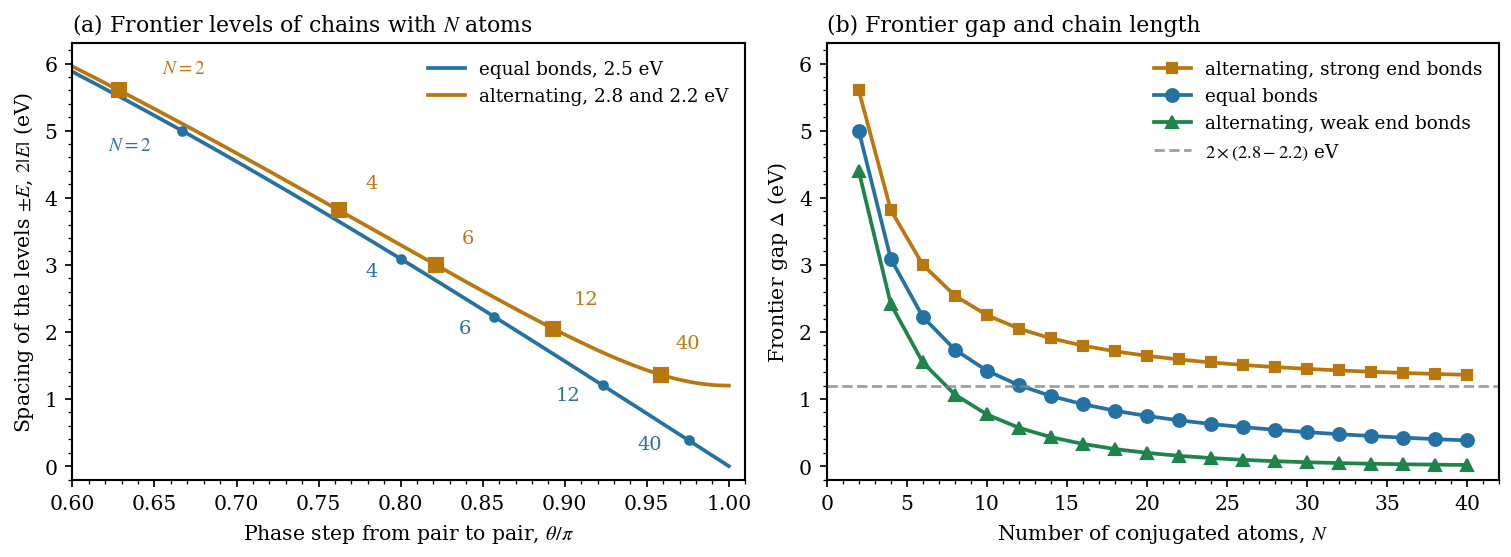

**Examiner:** These are Hückel chains of carbon $p_z$ orbitals, with one electron per atom and no electron repulsion. So $\Delta$ is an orbital gap, not an optical excitation energy. Start with the blue curve in panel (a). What does it know about the length of the chain?

**Student:** Nothing. It describes the interior: if the wave advances by a phase $\theta$ from one atom pair to the next, the curve gives the spacing between the levels $+E$ and $-E$. The length enters only through the dots, which mark the phase that the ends allow for the frontier levels.

**Examiner:** How do the ends choose it?

**Student:** The wave must vanish on the missing atoms just beyond the chain. Let $M=N/2$ be the number of pairs, $t_1$ the bond strength inside a pair, $t_2$ that between pairs, and $\delta=\pi-\theta$ the distance from the right edge. Then

$$t_1\sin[(M+1)\delta]=t_2\sin(M\delta).$$

For equal bonds, the frontier solution is $\delta=\pi/(N+1)$.

**Examiner:** Use that to predict the gap at $N=40$ from the curve alone.

**Student:** Near the right edge the blue curve is almost straight. At $\theta/\pi=0.90$ I read about 1.6 eV, and it reaches zero at 1.00, so the slope is about 16 eV per unit of $\theta/\pi$. The 40-atom chain sits $1/41$ from the edge, which gives $16/41\approx0.39$ eV. The last circle in panel (b) agrees.

**Examiner:** So a straight approach to zero gives a gap that falls as $1/(N+1)$. Now the orange curve.

**Student:** It flattens and arrives at the edge with a finite height. There the contributions of the two bonds have opposite signs, so $|E|$ is their difference and the spacing is $2(2.8-2.2)=1.2$ eV. That is the dashed line in panel (b). The squares approach it from above, because lengthening the chain only slides the point along this curve towards its minimum.

**Examiner:** The green chains have the same two bond strengths, exchanged, so that the weak bond is at each end. Which curve in panel (a) belongs to them?

**Student:** The orange one again. The interior relation,

$$E^2=t_1^2+t_2^2+2t_1t_2\cos\theta,$$

doesn't change when $t_1$ and $t_2$ are exchanged. Only the end condition does.

**Examiner:** Then carry the first three triangles over to that curve.

**Student:** I take their heights from panel (b) and look for the same heights on the orange curve. They land near $\theta/\pi=0.72$, 0.86 and 0.94. Longer chains will continue the series, crowding towards 1.00, so the green gap must also settle at 1.2 eV.

**Examiner:** Place the fourth triangle, $N=8$.

**Student:** Its height is a little under 1.1 eV. I go across to panel (a) and… the orange curve has no point that low. So my series stops after three. The frontier level of the fourth chain has no real $\theta$ at all.

**Examiner:** Can you get the stopping place from the end condition?

**Student:** The point reaches the right edge when $\delta\to0$. The sines become their arguments, and $t_1(M+1)=t_2M$, so

$$M=\frac{t_1}{t_2-t_1}=\frac{2.2}{0.6}\approx3.7.$$

Three pairs still fit a real wave; four don't. The green line cuts the dashed one between the same two triangles. With the strong bond at the ends, $t_1>t_2$, the condition has no positive solution, so the squares never leave the curve.

**Examiner:** What replaces the wave?

**Student:** A complex phase, $\theta=\pi+i\kappa$. The amplitude still changes sign from pair to pair, but it also decays into the chain. In a long chain it shrinks by $t_1/t_2=2.2/2.8\approx0.79$ per pair. That gives one orbital at each end, and the frontier gap is the splitting caused by their coupling through the interior.

**Examiner:** Then the gap should carry the signature of that decay. Test it.

**Student:** The splitting should fall by the same factor for each added pair. Three more pairs give $0.79^3\approx0.49$, about one half. From $N=20$ to $N=26$ the triangles go from about 0.2 to about 0.1 eV. Over the same stretch, the $1/(N+1)$ law leaves the circles with $21/27$, or 78%, of their height.

**Examiner:** Last question. In the green chain with 40 atoms, where are the other levels?

**Student:** There are twenty $\pm E$ pairs, and only one has left the curve. The other nineteen still have real phases, so each has a spacing above 1.2 eV. The interior is as gapped as in the orange chain; the tiny frontier gap belongs to the ends. To find the interior's gap in a long green chain, I would skip the frontier pair and follow the next one as the chain grows. That one does come down to the dashed line.